**Worked problem: the spectrum of one oxide trap from CPMG decay rates**

**Statement**

A model spin qubit in a silicon MOS dot has one charge trap in the oxide nearby. The trap switches at random between two charge states, with the same assumed rate k in both directions, and shifts the qubit's angular frequency by +v or −v about its mean. All other noise is assumed to be Gaussian and white, with spectrum S_w = 200 s⁻¹, and independent of the trap.

The qubit is driven by CPMG trains of ideal, instantaneous π pulses. The first pulse comes after p/2, the following ones are separated by p, and the train ends p/2 after the last pulse. For each fixed spacing the number of pulses is increased, and the slope of −ln W against the total time T is read off at large T, where W is the coherence. The longest spacing is p₁ = 5 × 10⁻⁵ s. The spacings p₁/n give these assumed readings R_n:

n = 1: 705.4 s⁻¹
n = 3: 281.3 s⁻¹
n = 5: 175.8 s⁻¹
n = 7: 140.5 s⁻¹
n = 9: 125.0 s⁻¹
n = 15: 109.2 s⁻¹
n = 21: 104.7 s⁻¹

(a) Derive the relation between the rates and the noise spectrum, and invert it.
(b) Find the trap's spectrum at ω₁ = π/p₁ and at 3ω₁, with bounds on the error from the missing harmonics.
(c) Find k and v.
(d) Check the Gaussian treatment of the trap against the full telegraph process.

**Conventions**

Let δω(t) be the fluctuation of the qubit's angular frequency, with zero mean and stationary correlation C(τ) = ⟨δω(t)δω(t+τ)⟩. The spectrum is two-sided:

S(ω) = ∫ C(τ) e^(iωτ) dτ, with τ from −∞ to ∞.

Radians count as pure numbers, so δω has the unit s⁻¹, C has s⁻², and both S and R have s⁻¹.

**Solution**

**(a) From spectrum to rate**

Each π pulse reverses the sign with which the fluctuation adds to the phase. The accumulated phase is therefore

φ = ∫₀ᵀ y(t) δω(t) dt,

where y switches between +1 and −1 at the pulses. For Gaussian φ with zero mean,

W = ⟨e^(iφ)⟩ = exp(−⟨φ²⟩/2).

For the trap this amounts to keeping the second cumulant of φ, a premise examined in part (d).

Within the train, y is a square wave of period 2p and fundamental frequency ω = π/p. Its Fourier coefficients c_m vanish for even m. For odd m, positive or negative, |c_m| = 2/(π|m|); the starting point of the wave changes their phases but not their magnitudes. The time average of y(t)y(t+τ) is

g(τ) = Σ |c_m|² e^(imωτ), summed over all odd m.

If C is integrable, the phase variance per unit time tends for long trains to

⟨φ²⟩/T → ∫ C(τ) g(τ) dτ = Σ |c_m|² S(mω).

White noise has C(τ) = S_w δ(τ) and gives ⟨φ²⟩/T = S_w, in agreement with the same formula because g(0) = 1. Since S is even, the terms m and −m are equal. The factor 2 from this pairing cancels the 1/2 in the exponent of W, and the decay rate is

R(ω) = (4/π²) Σ S(mω)/m², summed over m = 1, 3, 5, …

**From rate to spectrum**

The Möbius function μ(n) is 1 for n = 1, (−1)^r if n is a product of r distinct primes, and 0 if a squared prime divides n. Consider the sum

(π²/4) Σ μ(n) R(nω)/n², over odd n.

Inserting R gives

Σ Σ μ(n) S(nmω)/(nm)², over odd n and odd m.

For bounded S this double sum converges absolutely, so its terms may be grouped by the product j = nm:

Σ [S(jω)/j²] Σ μ(n), with the inner sum over the divisors n of j.

All divisors of an odd j are odd, so the inner sum contains every divisor. For j = 1 it equals 1. If j > 1 has r distinct prime factors, the divisors with μ ≠ 0 are the products of subsets of these primes, and the inner sum is (1 − 1)^r = 0. The term j = 1 remains:

S(ω) = (π²/4) Σ μ(n) R(nω)/n², summed over n = 1, 3, 5, …

The frequency nω belongs to the spacing p/n. The first terms are

S(ω) = (π²/4) [R(ω) − R(3ω)/9 − R(5ω)/25 − R(7ω)/49 − …].

There is no term n = 9, because μ(9) = 0.

**(b) The trap's spectrum at two frequencies**

Both relations are linear in the noise, so the white part can be removed first. With Σ 1/m² = π²/8 over odd m, it contributes S_w/2 = 100 s⁻¹ to every rate. The trap's share is ρ_n = R_n − S_w/2:

ρ₁ = 605.4 s⁻¹
ρ₃ = 181.3 s⁻¹
ρ₅ = 75.8 s⁻¹
ρ₇ = 40.5 s⁻¹
ρ₉ = 25 s⁻¹
ρ₁₅ = 9.2 s⁻¹
ρ₂₁ = 4.7 s⁻¹

The fundamental frequency at the longest spacing is ω₁ = π/p₁ = 6.283 × 10⁴ s⁻¹. Four terms of the inversion give the trap's spectrum S_t there:

S_t(ω₁) ≈ (π²/4)(ρ₁ − ρ₃/9 − ρ₅/25 − ρ₇/49) = 1434.5 s⁻¹.

At 3ω₁ the harmonics needed are 9ω₁, 15ω₁ and 21ω₁:

S_t(3ω₁) ≈ (π²/4)(ρ₃ − ρ₉/9 − ρ₁₅/25 − ρ₂₁/49) = 439.3 s⁻¹.

Keeping the first term alone would give values larger by 4.1 percent at ω₁ and by 1.8 percent at 3ω₁.

**Bounds on the missing terms**

The correlation of the symmetric telegraph process is C(τ) = v² e^(−Γ|τ|), with Γ = 2k. Its transform is

S_t(ω) = 2v²Γ/(Γ² + ω²).

This is a Lorentzian centred at zero frequency. The product ωS_t has its maximum at ω = Γ, so the trap appears as a bump there when ωS_t is plotted against ln ω.

Because S_t falls with |ω|, the trap's rate also falls as the fundamental frequency rises. Every omitted rate in the first inversion is thus at most ρ₇, and every one in the second is at most ρ₂₁. The first omitted term with μ ≠ 0 has n = 11. With

σ = Σ 1/n² over odd n ≥ 11 = π²/8 − (1 + 1/9 + 1/25 + 1/49 + 1/81) = 0.04984,

the truncation errors obey

|error of S_t(ω₁)| ≤ (π²/4) σ ρ₇ = 4.98 s⁻¹,
|error of S_t(3ω₁)| ≤ (π²/4) σ ρ₂₁ = 0.578 s⁻¹.

**(c) The trap's parameters**

Let Q = S_t(ω₁)/S_t(3ω₁) = 3.265. The Lorentzian gives

Q = (Γ² + 9ω₁²)/(Γ² + ω₁²).

Solving for Γ,

Γ = ω₁ √[(9 − Q)/(Q − 1)] = 9.997 × 10⁴ s⁻¹.

The switching rate is k = Γ/2 = 4.999 × 10⁴ s⁻¹, and the mean dwell time in either charge state is 1/k = 2.00 × 10⁻⁵ s. The height of the spectrum then fixes the shift:

v = √[S_t(ω₁)(Γ² + ω₁²)/(2Γ)] = 1.000 × 10⁴ s⁻¹.

Units agree: s⁻¹ · s⁻² / s⁻¹ = s⁻², whose root is s⁻¹.

Γ decreases as Q increases. Putting the truncation bounds into Q with opposite signs therefore confines Γ to the range from 9.949 × 10⁴ s⁻¹ to 1.005 × 10⁵ s⁻¹, with the readings taken as free of error.

**Return to the readings**

The fitted Lorentzian can be put back into the rate formula. Partial fractions and the sum

Σ 1/(m² + a²) = (π/4a) tanh(πa/2), over odd m > 0,

with a = Γ/ω and ω = π/p, give the trap's rate in closed form:

R_t(p) = (v²/Γ) [1 − tanh(kp)/(kp)].

Adding S_w/2 and inserting p = p₁/n reproduces all seven readings. The largest relative deviation is 0.038 percent.

The seven readings R_n are compared with the fitted rate S_w/2 + R_t(p) as a function of the pulse spacing p, with k = 4.999 × 10⁴ s⁻¹, v = 1.000 × 10⁴ s⁻¹ and S_w = 200 s⁻¹ held fixed. The readings lie on the curve, which falls towards the white-noise contribution S_w/2 = 100 s⁻¹ as the pulses move closer together.

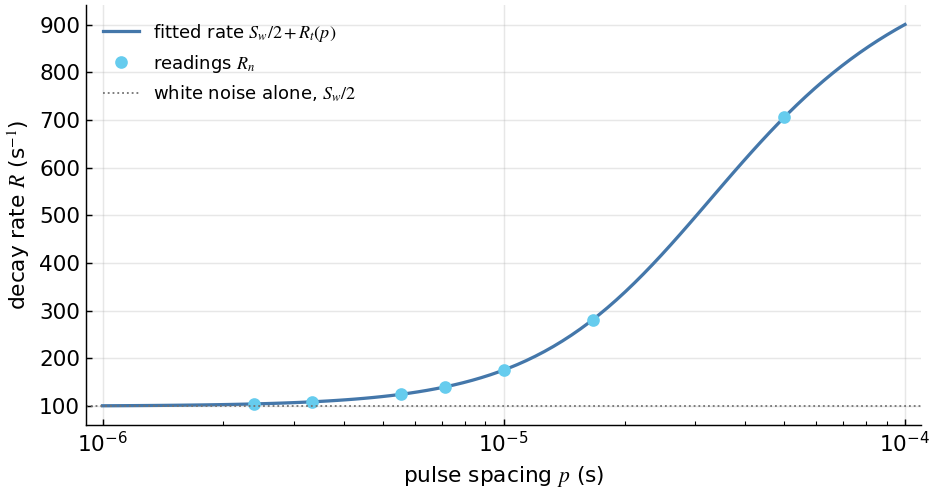

**(d) The full telegraph process**

Let a₊ and a₋ be the averages of e^(iφ) restricted to the two trap states, so that the trap's contribution to the coherence is a₊ + a₋. While y is constant, the vector a = (a₊, a₋) obeys

da/dt = [k(σₓ − 1) + iyvσ_z] a,

with the Pauli matrices σₓ and σ_z. For v < k define q = √(k² − v²). Since (kσₓ + iyvσ_z)² = q², an interval p multiplies a by e^(−kp) B_y, where

B_y = cosh(qp) + (kσₓ + iyvσ_z) sinh(qp)/q.

Each B_y has determinant 1. One full period contains one interval of each sign, and half the trace of the product B₋B₊ is

cosh²(qp) + (k² + v²) sinh²(qp)/q² = 1 + 2(k/q)² sinh²(qp).

The eigenvalues of the product are therefore e^θ and e^(−θ), with sinh(θ/2) = (k/q) sinh(qp). Over the time 2p the larger one, together with the prefactor e^(−2kp), gives the rate

R_tel(p) = k − (1/p) arsinh[(k/q) sinh(qp)].

Direct multiplication of the cycle matrices at the fitted k and v, starting from a₊ = a₋ = 1/2, gives the same slope at p₁. To order v² the expansion of R_tel is R_t, which confirms the prefactor 4/π² by a separate route.

At the fitted values and spacing p₁, the telegraph rate is 608.2 s⁻¹ and the Gaussian rate is 605.6 s⁻¹, a relative difference of 0.42 percent. At p₁/3 the difference is 0.033 percent. These two rates are the leading terms of the two inversions, so the second-cumulant premise holds to this accuracy where it carries the most weight.

**Result**

The model trap has Γ = 1.00 × 10⁵ s⁻¹, k = 5.00 × 10⁴ s⁻¹ and v = 1.00 × 10⁴ s⁻¹. Its spectrum is S_t(ω) = 2v²Γ/(Γ² + ω²), added to the white floor S_w = 200 s⁻¹.